# Gerischer distributions and the choice between conduction-band and valence-band transfer

A one-electron couple in solution, $\mathrm{Ox}+e^-\rightleftharpoons\mathrm{Red}$, can exchange electrons with a semiconductor through the conduction band or through the valence band. The derivation below finds the ratio of the two exchange current densities from the band edges, the redox level and the reorganisation energy.

## 1. Conventions and premises

All electron energies $E$ are measured upward on one common scale. The band edges at the semiconductor surface are $E_C$ and $E_V$, the gap is $E_g=E_C-E_V$, and the level of the couple at equal concentrations is $E_0$. Two distances describe the alignment:

$$a=E_C-E_0>0,\qquad b=E_0-E_V>0,\qquad a+b=E_g .$$

The elementary charge is $e>0$, $k$ is the Boltzmann constant, and current densities are given as magnitudes. The premises are:

1. **Harmonic solvation.** One classical coordinate $q$ describes the surroundings of the ion. With $q=0$ at the equilibrium of Ox and $q=1$ at that of Red, the free energies are
$$G_{ox}(q)=\lambda q^2,\qquad G_{red}(q)=E_0+\lambda(q-1)^2 .$$
The same reorganisation energy $\lambda>0$ appears in both. Electronic degeneracies of Ox and Red are taken as equal.
2. **Thermal equilibrium of the surroundings.** For each species, $q$ follows the Boltzmann distribution at temperature $T$.
3. **Vertical transfer.** An electron crosses at fixed $q$, and energy is conserved.
4. **Rate law.** At each energy the rate is proportional to the density of ions with a matching level and to the density of matching band states. The coefficient is the same for both directions. It is a constant $\kappa_c$ in the conduction band and a constant $\kappa_v$ in the valence band.
5. **Dilute carriers.** Electrons at $E_C$ and holes at $E_V$ follow Boltzmann statistics at the surface.
6. **Transfer at the edges.** The ionic distributions are evaluated at $E_C$ and $E_V$. Section 7 replaces this premise by an integration over parabolic bands.

## 2. From the solvent coordinate to an energy distribution

Let an electron of energy $E$ enter Ox at fixed $q$. Energy conservation requires $G_{ox}(q)+E=G_{red}(q)$, so

$$E=E_0+\lambda\left[(q-1)^2-q^2\right]=E_0+\lambda(1-2q).$$

Each configuration therefore has one electron level. At the equilibrium of Ox the level is $E_0+\lambda$; at the equilibrium of Red it is $E_0-\lambda$.

For Ox, the normalised distribution of the coordinate is

$$p_{ox}(q)=\sqrt{\frac{\lambda}{\pi kT}}\;e^{-\lambda q^2/kT}.$$

To change the variable from $q$ to $E$, invert the linear relation:

$$q=\frac{E_0+\lambda-E}{2\lambda},\qquad \left|\frac{dq}{dE}\right|=\frac{1}{2\lambda},\qquad \lambda q^2=\frac{(E-E_0-\lambda)^2}{4\lambda}.$$

Multiplying $p_{ox}$ by $|dq/dE|$ gives the distribution of empty levels:

$$W_{ox}(E)=\frac{1}{\sqrt{4\pi\lambda kT}}\exp\!\left[-\frac{(E-E_0-\lambda)^2}{4\lambda kT}\right].$$

For Red, the exponent contains $\lambda(q-1)^2$, and $q-1=(E_0-\lambda-E)/(2\lambda)$. The distribution of filled levels is therefore

$$W_{red}(E)=\frac{1}{\sqrt{4\pi\lambda kT}}\exp\!\left[-\frac{(E-E_0+\lambda)^2}{4\lambda kT}\right].$$

Both functions have unit area and variance $2\lambda kT$. Their centres are $2\lambda$ apart.

## 3. The ratio of the distributions and the Fermi level

The prefactors cancel in the ratio. With $y=E-E_0$, the difference of the squares is $(y+\lambda)^2-(y-\lambda)^2=4\lambda y$, hence

$$\frac{W_{ox}(E)}{W_{red}(E)}=\exp\!\left(\frac{E-E_0}{kT}\right).$$

Let $c_{ox}$ and $c_{red}$ be the concentrations next to the surface, and let $f(E)$ be the Fermi function with Fermi level $E_F$. At equilibrium, detailed balance equates the forward and reverse rates at every energy. The common coefficient and the density of band states cancel:

$$f\,c_{ox}W_{ox}=(1-f)\,c_{red}W_{red}.$$

Since $(1-f)/f=e^{(E-E_F)/kT}$, the ratio of the distributions turns this into

$$e^{(E-E_F)/kT}=\frac{c_{ox}}{c_{red}}\,e^{(E-E_0)/kT}
\quad\Longrightarrow\quad
E_F=E_0+kT\ln\frac{c_{red}}{c_{ox}}.$$

The energy $E$ has dropped out, so one Fermi level balances all energies at once. For equal concentrations $E_F=E_0$.

## 4. Exchange through the conduction band

Let $g_c(E)$ be the density of conduction-band states per volume and energy. The current density of electrons passing from this band to Ox is

$$j_c=e\kappa_c c_{ox}\int_{E_C}^{\infty}g_c(E)f(E)W_{ox}(E)\,dE .$$

Premise 6 takes $W_{ox}(E_C)$ out of the integral. What remains is the surface electron density $n_s$, for which premise 5 gives

$$n_s=\int_{E_C}^{\infty}g_c f\,dE=N_C\,e^{-(E_C-E_F)/kT},$$

where $N_C$ is the effective density of states. At equilibrium $j_c$ is the exchange current density:

$$j_{0,c}=e\kappa_c c_{ox}N_C\,e^{-(E_C-E_F)/kT}\,W_{ox}(E_C).$$

Insert $E_F$ from Section 3 and use $e^{-a/kT}W_{ox}(E_C)=W_{red}(E_C)$:

$$j_{0,c}=e\kappa_c c_{red}N_C\,W_{red}(E_C).$$

At $E=E_C$ the displacement from the centre of $W_{red}$ is $a+\lambda$. The result is

$$j_{0,c}=\frac{e\kappa_c c_{red}N_C}{\sqrt{4\pi\lambda kT}}\exp\!\left[-\frac{(a+\lambda)^2}{4\lambda kT}\right].$$

## 5. Exchange through the valence band

In the valence band, Red gives electrons to holes. The surface hole density is $p_s=N_V e^{-(E_F-E_V)/kT}$, with the effective density of states $N_V$. The same edge evaluation gives

$$j_{0,v}=e\kappa_v c_{red}N_V\,e^{-(E_F-E_V)/kT}\,W_{red}(E_V).$$

The Fermi level from Section 3 gives $c_{red}e^{-(E_F-E_V)/kT}=c_{ox}e^{-b/kT}$. Because $E_V-E_0=-b$, the ratio of the distributions reads $e^{-b/kT}W_{red}(E_V)=W_{ox}(E_V)$. Therefore

$$j_{0,v}=e\kappa_v c_{ox}N_V\,W_{ox}(E_V)
=\frac{e\kappa_v c_{ox}N_V}{\sqrt{4\pi\lambda kT}}\exp\!\left[-\frac{(b+\lambda)^2}{4\lambda kT}\right].$$

This form describes hole injection: Ox takes an electron from a filled valence state and leaves a hole. By detailed balance its rate equals that of hole capture by Red at equilibrium.

## 6. The choice between the bands

Divide the two exchange current densities and take the logarithm:

$$\ln\frac{j_{0,c}}{j_{0,v}}=\ln\frac{\kappa_c c_{red}N_C}{\kappa_v c_{ox}N_V}-\frac{(a+\lambda)^2-(b+\lambda)^2}{4\lambda kT}.$$

The difference of squares factorises into $(a-b)(a+b+2\lambda)$, and $a+b=E_g$. For equal concentrations and equal couplings,

$$\boxed{\ln\frac{j_{0,c}}{j_{0,v}}=\ln\frac{N_C}{N_V}-\frac{(a-b)(E_g+2\lambda)}{4\lambda kT}}$$

When $N_C=N_V$, the band whose edge is nearer to $E_0$ carries the larger exchange current.

**Two contributions.** At equal concentrations the carrier densities give

$$\ln\frac{n_s}{p_s}=\ln\frac{N_C}{N_V}-\frac{a-b}{kT}.$$

The ionic distributions that meet these carriers give

$$\ln\frac{W_{ox}(E_C)}{W_{red}(E_V)}=-\frac{(a-\lambda)^2-(b-\lambda)^2}{4\lambda kT}=-\frac{(a-b)(E_g-2\lambda)}{4\lambda kT}.$$

The sum of both lines is the boxed result. For $E_g>2\lambda$ the ionic term has the same sign as the term $-(a-b)/kT$. For $E_g<2\lambda$ it has the opposite sign.

**The switching level.** Let $E_m=(E_C+E_V)/2$ be the middle of the gap. Then $a-b=-2(E_0-E_m)$, and the boxed result becomes

$$\ln\frac{j_{0,c}}{j_{0,v}}=\ln\frac{N_C}{N_V}+\frac{(E_0-E_m)(E_g+2\lambda)}{2\lambda kT}.$$

Both bands exchange equally when

$$E_0-E_m=-\frac{2\lambda kT}{E_g+2\lambda}\ln\frac{N_C}{N_V}.$$

A redox level above this value favours the conduction band, and one below it favours the valence band.

**Electron accumulation at an n-type surface.** Now let a bias change $n_s$ while $a$, $b$ and the concentrations stay fixed. Let the valence states near $E_V$ remain almost full. The hole-injection current density then stays at $e\kappa_v c_{ox}N_VW_{ox}(E_V)$, whereas electron capture from the conduction band is $e\kappa_c c_{ox}n_sW_{ox}(E_C)$. For equal couplings they are equal at the density

$$n^*=N_V\frac{W_{ox}(E_V)}{W_{ox}(E_C)}
=N_V\exp\!\left[\frac{(a-\lambda)^2-(b+\lambda)^2}{4\lambda kT}\right].$$

The difference of squares is $(a-b-2\lambda)(a+b)$, so

$$n^*=N_V\exp\!\left[-\frac{E_g(2\lambda-a+b)}{4\lambda kT}\right].$$

For $n_s<n^*$ the reduction of Ox runs mainly by hole injection. For $n_s>n^*$ it runs mainly by capture of conduction electrons.

## 7. Integration over parabolic bands

Premise 6 can be replaced by a parabolic density of states extending from each edge. Put $E=E_C+ukT$ with $u\ge0$. The density of states that reproduces $N_C$ is

$$g_c=\frac{2N_C}{\sqrt{\pi}\,kT}\sqrt u,$$

because $\int_0^\infty\sqrt u\,e^{-u}du=\sqrt\pi/2$. With Boltzmann statistics and equal concentrations, $fW_{ox}=W_{red}$ throughout the band. The exponent of $W_{red}$ expands as

$$\frac{(a+\lambda+ukT)^2}{4\lambda kT}=\frac{(a+\lambda)^2}{4\lambda kT}+\frac{a+\lambda}{2\lambda}u+\frac{kT}{4\lambda}u^2 .$$

The first term is the edge result. The other two multiply $j_{0,c}$ by

$$S(a)=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt u\,\exp\!\left[-\frac{a+\lambda}{2\lambda}u-\frac{kT}{4\lambda}u^2\right]du .$$

In the valence band, $E=E_V-ukT$ gives the same expansion for $W_{ox}$, with $b$ in place of $a$. Integration over the bands therefore adds $\ln[S(a)/S(b)]$ to the boxed result.

The integrand of $S$ decreases with growing $a$ at every $u>0$. Hence $S(a)<S(b)$ if $a>b$, and the added term shifts the balance further toward the nearer band. If the quadratic term in the exponent is omitted, the integral gives $S(a)=[2\lambda/(a+\lambda)]^{3/2}$, and the added term becomes

$$-\frac32\ln\frac{a+\lambda}{b+\lambda}.$$

## 8. Illustration: Ce⁴⁺/Ce³⁺ and hole injection into n-GaP

Here Ox is Ce⁴⁺ and Red is Ce³⁺, at equal concentrations and with equal couplings to both bands. The temperature is 300 K. The gap of GaP is 2.27 eV at 300 K (compiled value, Wing 2021).

The remaining inputs are assumed parameters of a model contact:

- distance of the redox level above the valence-band edge, $b=$ 0.3 eV;
- reorganisation energy, $\lambda=$ 1.0 eV;
- effective densities of states, $N_C=$ 2 × 10¹⁹ cm⁻³ and $N_V=$ 10¹⁹ cm⁻³.

The formulas contain the band edges at the surface, so for given $a$ and $b$ the doping does not enter the exchange current densities.

**Step 1: alignment.** The distance to the conduction band is $a=E_g-b=$ 1.97 eV, and $a-b=$ 1.67 eV. The thermal energy is $kT=$ 25.9 meV.

**Step 2: carrier statistics.** The Boltzmann factor exceeds the Fermi function by the fraction $e^{-x}$, where $x$ is the distance from $E_F$ in units of $kT$. For holes at $E_V$ this fraction is 9.1 × 10⁻⁶. It is smaller still for electrons at $E_C$, because $a>b$.

**Step 3: exponents.** The two Gaussian exponents are:

| Band | Expression | Value |
|---|---|---|
| Conduction | $(a+\lambda)^2/(4\lambda kT)$ | 85.3 |
| Valence | $(b+\lambda)^2/(4\lambda kT)$ | 16.3 |

**Step 4: ratio.** The term $\ln(N_C/N_V)$ is 0.693. The boxed result gives

$\ln(j_{0,c}/j_{0,v})=$ −68.3, or $j_{0,c}/j_{0,v}=$ 2.3 × 10⁻³⁰.

Exchange in this model therefore runs predominantly through the valence band, and Ce⁴⁺ is reduced by hole injection.

The value of $W_{ox}$ at $E_V$, which sets $j_{0,v}$, lies many orders of magnitude above the value of $W_{red}$ at $E_C$, which sets $j_{0,c}$. The figure shows both distributions on a logarithmic scale against $E-E_0$, for $\lambda=$ 1.0 eV and $T=$ 300 K, with the band edges marked for $b=$ 0.3 eV and $E_g=$ 2.27 eV.

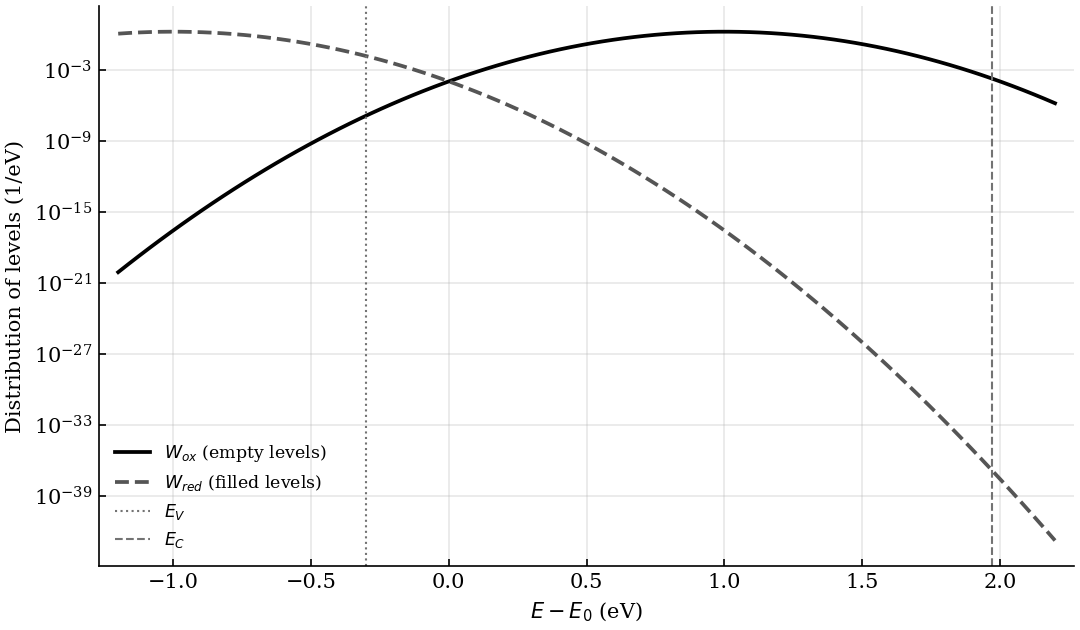

**Step 5: integration over the bands.** Numerical evaluation of $S(a)$ and $S(b)$ gives $\ln[S(a)/S(b)]=$ −1.20. The logarithm of the exchange ratio becomes −69.5, which leaves the choice of band unchanged.

**Step 6: switching conditions.** Equal exchange through both bands would require $E_0-E_m=$ −8.39 meV in the edge formula. With the assumed alignment held fixed, conduction-electron capture would match hole injection at a surface electron density of $n^*=$ 7.1 × 10¹⁵ cm⁻³. Below this density, the model n-GaP surface reduces Ce⁴⁺ mainly by hole injection.